Sum of all motional capacitances of a thickness-mode plate

QUESTION

I am modelling an aluminium nitride plate resonator with kt² = 0.065. The plate is lossless, it vibrates along its thickness, and I treat its electrodes as massless. My equivalent circuit is the clamped capacitance C0 in parallel with infinitely many series LC branches, one for each electrically driven thickness mode.

How do I get the motional capacitance C_m of each branch from the plate equations? Does the sum of all C_m stay finite, and what fixes its value? If I keep the first branch alone, where does the capacitance of the other branches go?

ANSWER

Write κ for kt², and let p_1 < p_2 < … be the positive roots of tan p = p/κ. Then

C_m/C0 = 2κ / [p_m² − κ(1 − κ)],

Σ C_m/C0 = κ/(1 − κ), summed over m = 1, 2, 3, …

The sum is finite, and the static capacitance of the free plate fixes it. Both formulas follow from the premises below.

1. Premises and conventions

The plate fills −d/2 < z < d/2 and has electrodes of area A on both faces. All fields depend on z alone, and the displacement u points along z. The strain is S = ∂u/∂z, and the lateral strains are zero. The electric field is quasi-static, and there is no free charge inside the plate.

The material is linear and lossless, with energy density

W = ½ c S² − h S D + D²/(2ε).

Here D is the electric displacement along z, c is the stiffness at constant D, ε is the permittivity at constant strain, and h is the piezoelectric constant that couples S and D. All three are real. The stress T = ∂W/∂S and the electric field E = ∂W/∂D are

T = c S − h D,
E = −h S + D/ε.   (1)

The coupling factor is defined by

κ = kt² = h² ε/c.

The energy W is positive for every nonzero pair (S, D) if c > 0, ε > 0 and c/ε > h². The last condition says κ < 1. With h ≠ 0 we therefore have 0 < κ < 1.

The electrodes are massless and perfectly conducting, and nothing presses on them, so T = 0 at z = ±d/2. Time dependence is exp(jωt). The voltage V is the potential at z = −d/2 minus the potential at z = +d/2, so V is the integral of E over the thickness. The electrode at z = −d/2 carries the charge A D, and the current into it is I = jωA D.

At zero strain, (1) gives D = εE. The clamped capacitance is therefore C0 = εA/d.

2. The admittance of the plate

Without free charge, ∂D/∂z = 0, so D is uniform. Newton's law with mass density ρ then reads

−ρω² u = ∂T/∂z = c ∂²u/∂z².

With v = √(c/ρ) and q = ω/v, its general solution is

u = a sin(qz) + b cos(qz).

The stress is T = c q [a cos(qz) − b sin(qz)] − h D. Define the half-thickness phase

X = qd/2 = ωd/(2v).

Subtracting the two conditions T(±d/2) = 0 gives b sin X = 0. Adding them gives

c q a cos X = h D.   (2)

The b term is even in z, so it adds nothing to u(d/2) − u(−d/2). It therefore has no effect on the voltage, even where sin X = 0 leaves b free. For cos X ≠ 0, integrating E from (1) gives

V = −h [u(d/2) − u(−d/2)] + D d/ε
  = −2 h a sin X + D d/ε
  = (D d/ε) [1 − (2h²ε/(c q d)) tan X].

Since qd = 2X and h²ε/c = κ, the bracket is 1 − κ tan X/X. Dividing I by V gives the admittance

Y = jωC0 F(X),  F(X) = 1/(1 − κ tan X/X).   (3)

Where cos X = 0, equation (2) forces D = 0. The current then vanishes, in agreement with the limit F → 0 of (3).

3. Where the poles lie

Multiplying numerator and denominator by X cos X turns F into

F(X) = X cos X/(X cos X − κ sin X).

Both parts are analytic in the whole complex plane, so a pole of F needs a zero of the denominator. At X = 0 the denominator behaves as (1 − κ)X and the numerator as X. The singularity there is removable, and F(0) = 1/(1 − κ). At any other zero of the denominator cos X cannot vanish, because sin X would have to vanish with it. The poles therefore satisfy

tan X/X = 1/κ.   (4)

To locate them, take the standard partial-fraction series of the tangent. With a_n = (n − ½)π and s = X²,

tan X/X = Σ 2/(a_n² − s), n = 1, 2, 3, …   (5)

Suppose first that s is not real. The imaginary part of each term is 2 Im(s)/|a_n² − s|², so all terms have imaginary parts of the same sign. The sum is then not real and cannot equal 1/κ.

Suppose next that s is real and s ≤ 0. Each term is at most its value at s = 0, where the sum is the limit of tan X/X, namely 1. Since 1/κ > 1, equation (4) has no solution here.

Suppose finally that s > 0. Differentiating (5) with respect to s gives Σ 2/(a_n² − s)², which is positive. So tan X/X rises with s between neighbouring poles of the tangent.

• For 0 < s < a_1² it rises from 1 to +∞ and meets 1/κ once.
• For a_n² < s < a_(n+1)² it rises from −∞ to +∞ and meets 1/κ once.

Every pole of F is therefore real, and the poles come in pairs ±p_m. At a positive root tan p_m = p_m/κ is positive, which narrows the interval to

(m − 1)π < p_m < (m − ½)π.   (6)

4. The residues

Let B(X) = 1 − κ tan X/X, so that F = 1/B. Its derivative is

B′(X) = −κ [(1 + tan²X)/X − tan X/X²].

At X = p_m insert tan p_m = p_m/κ:

B′(p_m) = −κ [(1 + p_m²/κ²)/p_m − 1/(κ p_m)]
        = −[p_m² − κ(1 − κ)]/(κ p_m).   (7)

Section 3 showed that tan X/X has a positive derivative with respect to s = X². For X > 0 its derivative with respect to X is then positive too, and B′(p_m) < 0. Two facts follow from (7):

• the pole at p_m is simple;
• p_m² > κ(1 − κ).

The residue of F at p_m is

R_m = 1/B′(p_m) = −κ p_m/[p_m² − κ(1 − κ)].   (8)

Because F is even, its residue at −p_m is −R_m.

5. The expansion over all modes

A list of residues fixes F up to a function without poles. A contour integral determines that function. Consider

G(X) = F(X) − 1 = κ tan X/(X − κ tan X).

Let Q_N be the square with corners (±1 ± j)Nπ, where N is a positive integer. On its vertical sides X = ±Nπ + jy, so |tan X| = |tanh y| < 1. On its horizontal sides X = x + jy with |y| = Nπ, and

|tan X|² = (sin²x + sinh²y)/(cos²x + sinh²y) ≤ (1 + sinh²y)/sinh²y = coth²y.

Since coth π < 2, the bound |tan X| < 2 holds on the whole square. There |X| ≥ Nπ as well, so

|G| ≤ 2κ/(Nπ − 2κ) on Q_N.

Now fix a point X that is not a pole, and take N so large that Nπ > |X|. Integrate G(z)/(z − X) around Q_N, where z denotes a complex integration variable in this section, and divide by 2πj. The perimeter is 8Nπ and |z − X| ≥ Nπ − |X|, so the result has modulus at most

8Nκ/[(Nπ − 2κ)(Nπ − |X|)].

This tends to zero as N grows. By the residue theorem the same quantity equals G(X) plus the contributions of the poles inside the square. By (6) these are ±p_1, …, ±p_N. Each pair contributes

R_m/(p_m − X) + (−R_m)/(−p_m − X) = 2 p_m R_m/(p_m² − X²).

Letting N → ∞ gives G(X) = −Σ 2 p_m R_m/(p_m² − X²). With (8) this becomes

F(X) = 1 + Σ c_m/(1 − X²/p_m²),   (9)

c_m = 2κ/[p_m² − κ(1 − κ)].   (10)

The leading 1 in (9) is thus derived: the function without poles is the constant 1.

6. Reading off the circuit

A capacitor C_m in series with an inductor L_m has the admittance

Y_m = jωC_m/(1 − ω² L_m C_m).

Let ω_m = 2v p_m/d. Then X/p_m = ω/ω_m, and multiplying (9) by jωC0 gives

Y = jωC0 + Σ jω c_m C0/(1 − ω²/ω_m²).

This is C0 in parallel with branches that have

C_m = c_m C0,  L_m = 1/(ω_m² C_m).

Section 4 showed that p_m² > κ(1 − κ), so every C_m and every L_m is positive. Equation (10) is the stated formula for C_m/C0.

7. The sum rule

The expansion (9) holds at every point that is not a pole, and X = 0 is such a point. There each denominator 1 − X²/p_m² equals 1, and F(0) = 1/(1 − κ) from section 3. Hence

1/(1 − κ) = 1 + Σ c_m,

Σ C_m/C0 = 1/(1 − κ) − 1 = κ/(1 − κ).   (11)

No expansion in small κ was made, so (11) holds for every κ between 0 and 1 under the premises of section 1.

The static plate gives the same total without any use of modes. At ω = 0 the stress is uniform, and the free faces make it zero throughout. Equation (1) then gives S = hD/c and

E = D/ε − h²D/c = (D/ε)(1 − κ).

The static capacitance is therefore

C_static = A D/(E d) = C0/(1 − κ).

In the circuit, each branch acts at zero frequency as its capacitor C_m, so C_static = C0 + Σ C_m. Equating the two expressions returns (11). It also follows that

Σ C_m/C_static = κ.

At a static voltage V the circuit stores ½ C_static V², and the fraction κ of this energy sits in the motional capacitors.

The limit of weak coupling tests the individual terms. As κ → 0 with m fixed, tan p_m = p_m/κ grows without bound, and (6) gives p_m → (m − ½)π. Then c_m/κ → 8/[(2m − 1)²π²]. The sum of 1/(2m − 1)² over m = 1, 2, 3, … is π²/8, so these limits add up to 1. The right side of (11) divided by κ also tends to 1.

8. Keeping a finite number of branches

Keep the first M branches and call the capacitance ratio of the others r_M. The sum rule gives it from the kept terms:

r_M = κ/(1 − κ) − (c_1 + … + c_M).

For 0 ≤ X < p_(M+1), split each omitted term of (9) as

c_m/(1 − X²/p_m²) = c_m + c_m X²/(p_m² − X²).

The first parts add up to r_M. They act as a fixed capacitor r_M C0 in parallel with C0. The second parts are not negative, and since p_m ≥ p_(M+1) their sum δ_M(X) satisfies

0 ≤ δ_M(X) ≤ r_M X²/(p_(M+1)² − X²).   (12)

A one-branch circuit therefore gets the shunt capacitor C0(1 + r_1) in place of C0. The shunt error that remains is δ_1 C0, and (12) bounds it. With this shunt the one-branch circuit has the static capacitance C0(1 + r_1 + c_1) = C0/(1 − κ), which is that of the plate.

How does the motional capacitance divide between the first branch and the added shunt as the coupling changes? The plot shows the total κ/(1 − κ), the first-branch ratio C_1/C0 and the remainder r_1 against κ, the only parameter on which they depend, with your plate at κ = 0.065 marked. Over the plotted range the first branch holds most of the total, and the gap between the upper two curves is r_1, which grows with κ.

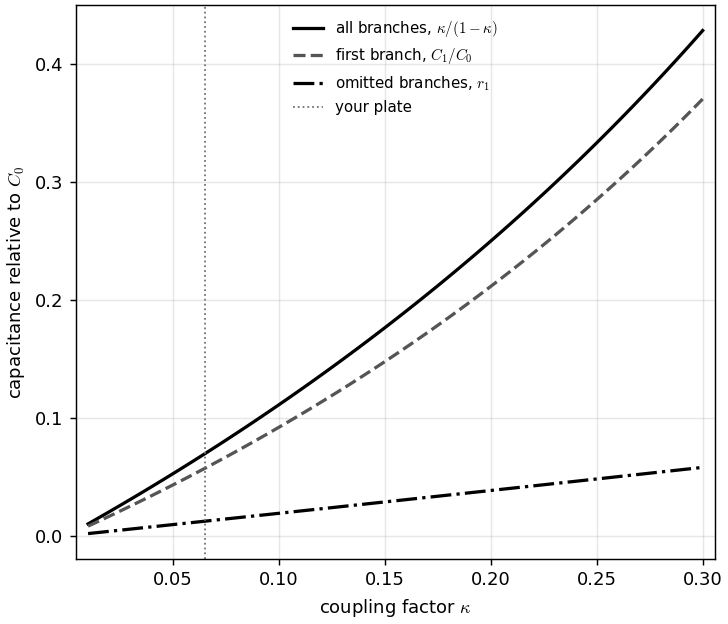

9. Numbers for your plate

Take kt² = 0.065 as you gave it, and an assumed clamped capacitance C0 = 2 pF. The capacitances in pF below rest on this assumed C0, while the ratios depend on kt² alone.

Solving tan p = p/κ in the intervals (6) and inserting the roots in (10) gives:

m = 1: p_1 = 1.5283, C_1/C0 = 0.05715
m = 2: p_2 = 4.6986, C_2/C0 = 0.005905
m = 3: p_3 = 7.8457, C_3/C0 = 0.002114
m = 4: p_4 = 10.990, C_4/C0 = 0.001077
m = 5: p_5 = 14.133, C_5/C0 = 6.511 × 10⁻⁴

These five ratios add up to 0.06689. The sum rule gives the total over all branches as

κ/(1 − κ) = 0.06952.

The first branch holds 82.2 % of this total, and the first five hold 96.2 %.

In capacitance, C_1 = 0.1143 pF and Σ C_m = 0.1390 pF. The static capacitance is C0/(1 − κ) = 2.139 pF.

If you keep the first branch alone, r_1 = 0.0124, and the shunt capacitor becomes C0(1 + r_1) = 2.025 pF. For 0 ≤ X ≤ π/2, a range that contains the first series resonance X = p_1 and the first zero of the admittance above zero frequency, X = π/2, the bound (12) is largest at X = π/2. The remaining shunt error there is at most 0.0031 pF.